\section*{Negative shift of the deposition potential by complexation}

\textbf{Lecturer:} A metal M is in contact with its ion M$^{n+}$ and a ligand L in solution, at fixed temperature $T$ and pressure. Potentials are reduction potentials against the standard hydrogen electrode, with liquid-junction potentials set to zero. Activities are ideal: each bracket and each total $C$ stands for a concentration divided by $c^\circ=1$ mol/L. The metal is a pure solid of activity 1. In formulas, [M] means the free ion M$^{n+}$, and charges of complexes are left out.

\textbf{Student:} The metal is the same pure solid with or without ligand. How can a ligand move its potential?

\textbf{Lecturer:} Through the activity of the ion. The first problem shows where it enters.

\subsection*{Problem 1: the free ion sets the potential}

Find the reversible potential $E$ of M at free-ion concentration [M]. On which side of $E$ does metal deposit?

\textbf{Solution.} Against the standard hydrogen electrode, the cell reaction is
\begin{equation}
\mathrm{M}^{n+}+\tfrac{n}{2}\,\mathrm{H_2}\rightarrow \mathrm{M}+n\,\mathrm{H^+},
\end{equation}
with hydrogen gas and H$^+$ at unit activity. Its Gibbs energy is
\begin{equation}
\Delta G=\Delta G^\circ-RT\ln[\mathrm{M}].
\end{equation}
Reversible electrical work gives $\Delta G=-nFE$ and $\Delta G^\circ=-nFE^0$. Division by $-nF$ yields
\begin{equation}
E=E^0+\frac{RT}{nF}\ln[\mathrm{M}].
\end{equation}
At $E$ the electrode reaction M$^{n+}+n\,$e$^-\rightarrow$ M is in equilibrium. At another electrode potential $E'$, its Gibbs energy is $nF(E'-E)$, because the $n$ moles of electrons it consumes have their energy changed by $-nF(E'-E)$. This is negative for $E'<E$, so metal deposits below $E$.

\textbf{Student:} Is the sign right? If the electrons' energy changes by $-nF(E'-E)$, why does the reaction's Gibbs energy change by the opposite amount?

\textbf{Lecturer:} The electrons are reactants, and reactants enter $\Delta G$ with a minus sign. A more negative electrode raises their energy and favors their consumption.

\subsection*{Problem 2: how much free ion is left}

The metal forms mononuclear complexes ML$_j$ with $j=1,\dots,N$, and
\begin{equation}
[\mathrm{ML}_j]=\beta_j[\mathrm{M}][\mathrm{L}]^j,\qquad \beta_0=1 .
\end{equation}
Express [M] through the total metal $C_\mathrm{M}$ and the free ligand [L].

\textbf{Solution.} Each complex holds one metal ion, so the metal balance reads
\begin{equation}
C_\mathrm{M}=\sum_{j=0}^{N}[\mathrm{ML}_j]=[\mathrm{M}]\,D,\qquad D=\sum_{j=0}^{N}\beta_j[\mathrm{L}]^j .
\end{equation}
Hence $[\mathrm{M}]=C_\mathrm{M}/D$.

\subsection*{Problem 3: the shift}

One complex ML$_p$ dominates. Find $E$, the shift against a ligand-free solution of the same $C_\mathrm{M}$, and a bound on the error of keeping one complex.

\textbf{Solution.} Problems 1 and 2 together give
\begin{equation}
E=E^0+\frac{RT}{nF}\ln C_\mathrm{M}-\frac{RT}{nF}\ln D .
\end{equation}
Separate the dominant term:
\begin{equation}
D=\beta_p[\mathrm{L}]^p(1+\delta),\qquad
\delta=\sum_{j\neq p}\frac{\beta_j[\mathrm{L}]^j}{\beta_p[\mathrm{L}]^p}.
\end{equation}
Dominance means $\delta\ll1$. Dropping $\delta$ gives
\begin{equation}
E=E^0+\frac{RT}{nF}\ln C_\mathrm{M}-\frac{RT}{nF}\ln\!\left(\beta_p[\mathrm{L}]^p\right).
\end{equation}
Since $0\le\ln(1+\delta)\le\delta$, this value lies above the full one by at most $RT\delta/(nF)$.

Without ligand $D=1$, so the shift is
\begin{equation}
\Delta E=-\frac{RT}{nF}\ln\!\left(\beta_p[\mathrm{L}]^p\right).
\end{equation}

\textbf{Student:} What guarantees that this is negative? A logarithm can have either sign.

\textbf{Lecturer:} The free ion is the term $j=0$ in $\delta$. Therefore $1/(\beta_p[\mathrm{L}]^p)\le\delta\ll1$, the argument of the logarithm exceeds 1, and $\Delta E<0$. At fixed $C_\mathrm{M}$, and as long as ML$_p$ stays dominant, a tenfold rise of [L] lowers $E$ by a further $pRT\ln10/(nF)$.

\subsection*{Problem 4: does it matter which species is discharged?}

\textbf{Student:} Nearly all the metal sits in the complex. Shouldn't I write the electrode reaction with the complex instead of the free ion?

\textbf{Lecturer:} Do so, and compare. Find the reversible potential of ML$_p+n\,$e$^-\rightarrow$ M $+\,p\,$L.

\textbf{Solution.} Split the reaction into dissociation of the complex, with standard Gibbs energy $+RT\ln\beta_p$, and reduction of the free ion, with $-nFE^0$. The sum equals $-nFE^0_\mathrm{c}$, so
\begin{equation}
E^0_\mathrm{c}=E^0-\frac{RT}{nF}\ln\beta_p .
\end{equation}
The Nernst equation for this couple is
\begin{equation}
E=E^0_\mathrm{c}+\frac{RT}{nF}\ln\frac{[\mathrm{ML}_p]}{[\mathrm{L}]^p}.
\end{equation}
Inserting $[\mathrm{ML}_p]=\beta_p[\mathrm{M}][\mathrm{L}]^p$ cancels $\beta_p$ and $[\mathrm{L}]^p$ and returns $E^0+(RT/nF)\ln[\mathrm{M}]$. With complexation at equilibrium, both reactions have the same reversible potential. Setting $[\mathrm{ML}_p]=C_\mathrm{M}$ instead reproduces the result of Problem 3.

\subsection*{Problem 5: the ligand that counts}

\textbf{Student:} Can I insert the ligand I weighed in for [L]?

\textbf{Lecturer:} No. Part of it is bound to metal and part carries a proton. Take $p=1$ with ML as the sole complex, one protonated form HL, and $K_\mathrm{a}=[\mathrm{H}][\mathrm{L}]/[\mathrm{HL}]$. The total ligand $C_\mathrm{L}$ exceeds $C_\mathrm{M}$. Find [L] for use in the shift, and bound the error in $E$.

\textbf{Solution.} Let $\Delta=C_\mathrm{L}-C_\mathrm{M}$. The ligand not bound to metal is $C_\mathrm{L}-[\mathrm{ML}]=\Delta+[\mathrm{M}]$. Of this, the unprotonated fraction is
\begin{equation}
\alpha=\frac{[\mathrm{L}]}{[\mathrm{L}]+[\mathrm{HL}]}=\frac{1}{1+[\mathrm{H}]/K_\mathrm{a}} .
\end{equation}
Thus $[\mathrm{L}]=\alpha(\Delta+[\mathrm{M}])$, and the metal balance becomes
\begin{equation}
[\mathrm{M}]\left\{1+\alpha\beta_1(\Delta+[\mathrm{M}])\right\}=C_\mathrm{M}.
\end{equation}
For strong binding and excess ligand, use
\begin{equation}
[\mathrm{L}]\approx\alpha\Delta,\qquad [\mathrm{M}]\approx m_0=\frac{C_\mathrm{M}}{K},\qquad K=\alpha\beta_1\Delta .
\end{equation}
Dividing the metal balance by $K[\mathrm{M}]$ gives
\begin{equation}
\frac{m_0}{[\mathrm{M}]}=1+\frac1K+\frac{[\mathrm{M}]}{\Delta}.
\end{equation}
The right side exceeds 1, so $[\mathrm{M}]<m_0$. The approximate potential is therefore too high, by less than
\begin{equation}
\frac{RT}{nF}\left(\frac1K+\frac{m_0}{\Delta}\right).
\end{equation}

\subsection*{Problem 6: copper(II) with EDTA in an alkaline electroless bath}

\textbf{Lecturer:} Now a model bath. Copper(II) is reduced to the metal with $n=2$. The ligand L is fully deprotonated EDTA, and the model contains one complex, CuL, and one protonated form, HL. Dissolved hydroxide complexes are left out.

The bath is at 298.15 K and pH 12, with $[\mathrm{H}]=10^{-\mathrm{pH}}$. It holds 0.04 mol/L total copper and 0.10 mol/L total ligand. The assumed constants at this temperature are a standard potential $E^0$ of 0.34 V, a stability constant $\beta_1$ of 10¹⁸, and an acid constant $K_\mathrm{a}$ of 10⁻¹⁰. Find the shift and the reversible potential.

\textbf{Solution.} The unprotonated fraction $\alpha$ is 0.990, so the free ligand is 0.0594 mol/L. The product $K=\beta_1[\mathrm{L}]$ is 5.94 × 10¹⁶, and $RT/(2F)$ is 12.8 mV. The steps are:

\begin{itemize}
\item Ligand-free reference, $E^0+(RT/2F)\ln C_\mathrm{M}$: 0.299 V.
\item Shift, $-(RT/2F)\ln K$: −496 mV.
\item Reversible potential of the model bath, the sum of both: −0.198 V.
\end{itemize}

The bound from Problem 5 puts the error of the excess-ligand approximation below 3.6 × 10⁻¹⁹ V.

\textbf{Student:} And if I had inserted the total ligand after all?

\textbf{Lecturer:} Your potential would be too low by $(RT/2F)\ln(C_\mathrm{L}/[\mathrm{L}])$, which is 6.69 mV here.

\textbf{Student:} I still object to the reference. At this pH, wouldn't ligand-free copper precipitate as hydroxide?

\textbf{Lecturer:} Test it. Take an assumed solubility product $K_\mathrm{s}=[\mathrm{Cu}][\mathrm{OH}]^2$ of 10⁻²⁰ for solid Cu(OH)$_2$, and an assumed ionic product of water of 10⁻¹⁴. Then [OH] is 0.0100 mol/L, and equilibrium with the solid fixes the free copper at
\begin{equation}
m_\mathrm{s}=\frac{K_\mathrm{s}}{[\mathrm{OH}]^2},
\end{equation}
which is 1.00 × 10⁻¹⁶ mol/L. The total copper exceeds this, so the ligand-free mixture does precipitate. In the bath with ligand, free copper is 6.73 × 10⁻¹⁹ mol/L. That is below $m_\mathrm{s}$, so the complex keeps the copper dissolved.

\textbf{Student:} Then what does the large shift compare?

\textbf{Lecturer:} It compares the bath with a solution in which all the copper is free ion at the same $C_\mathrm{M}$. Hydroxide prevents that state at the bath's pH. Against the precipitated mixture at the same pH, the difference is
\begin{equation}
E-E_\mathrm{s}=\frac{RT}{2F}\ln\frac{m_0}{m_\mathrm{s}},
\end{equation}
or −64.2 mV. It is smaller in magnitude than the shift because the solid hydroxide has already lowered the free-ion concentration.

The curves for the EDTA bath and the precipitated mixture cross at pH 13.1, above which $m_0$ exceeds $m_\mathrm{s}$ and the complex no longer keeps all the copper dissolved. Plotted are their reversible potentials against pH at 298.15 K, with 0.04 mol/L total copper and, in the bath, 0.10 mol/L total ligand; the bath curve leaves out any precipitation. The horizontal line marks the reference with all the copper as free ion.

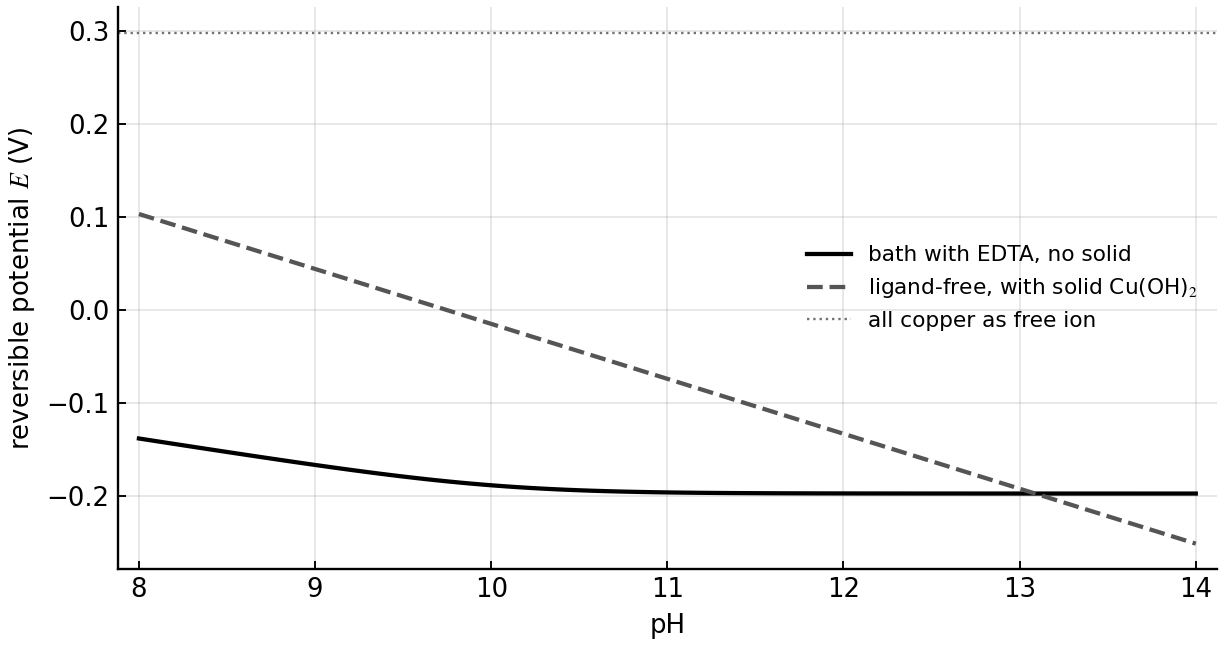

\textbf{Student:} An electroless bath has no external supply. What does $E$ tell me there?

\textbf{Lecturer:} It sets a condition on the reducing agent. Let $E_\mathrm{R}$ be the reversible potential of the reductant's couple at the bath's composition. At a common electrode potential $E'$, copper deposition contributes $2F(E'-E)$ per mole of copper. Oxidation of the reductant, which supplies the same two moles of electrons, contributes $2F(E_\mathrm{R}-E')$. The sum is
\begin{equation}
\Delta G=2F(E_\mathrm{R}-E).
\end{equation}
Deposition is spontaneous when $E_\mathrm{R}<E$. In this model bath, $E_\mathrm{R}$ must therefore lie below −0.198 V. Without complexation, at the same total copper as free ion, the threshold would be 0.299 V. The negative shift thus demands a stronger reducing agent.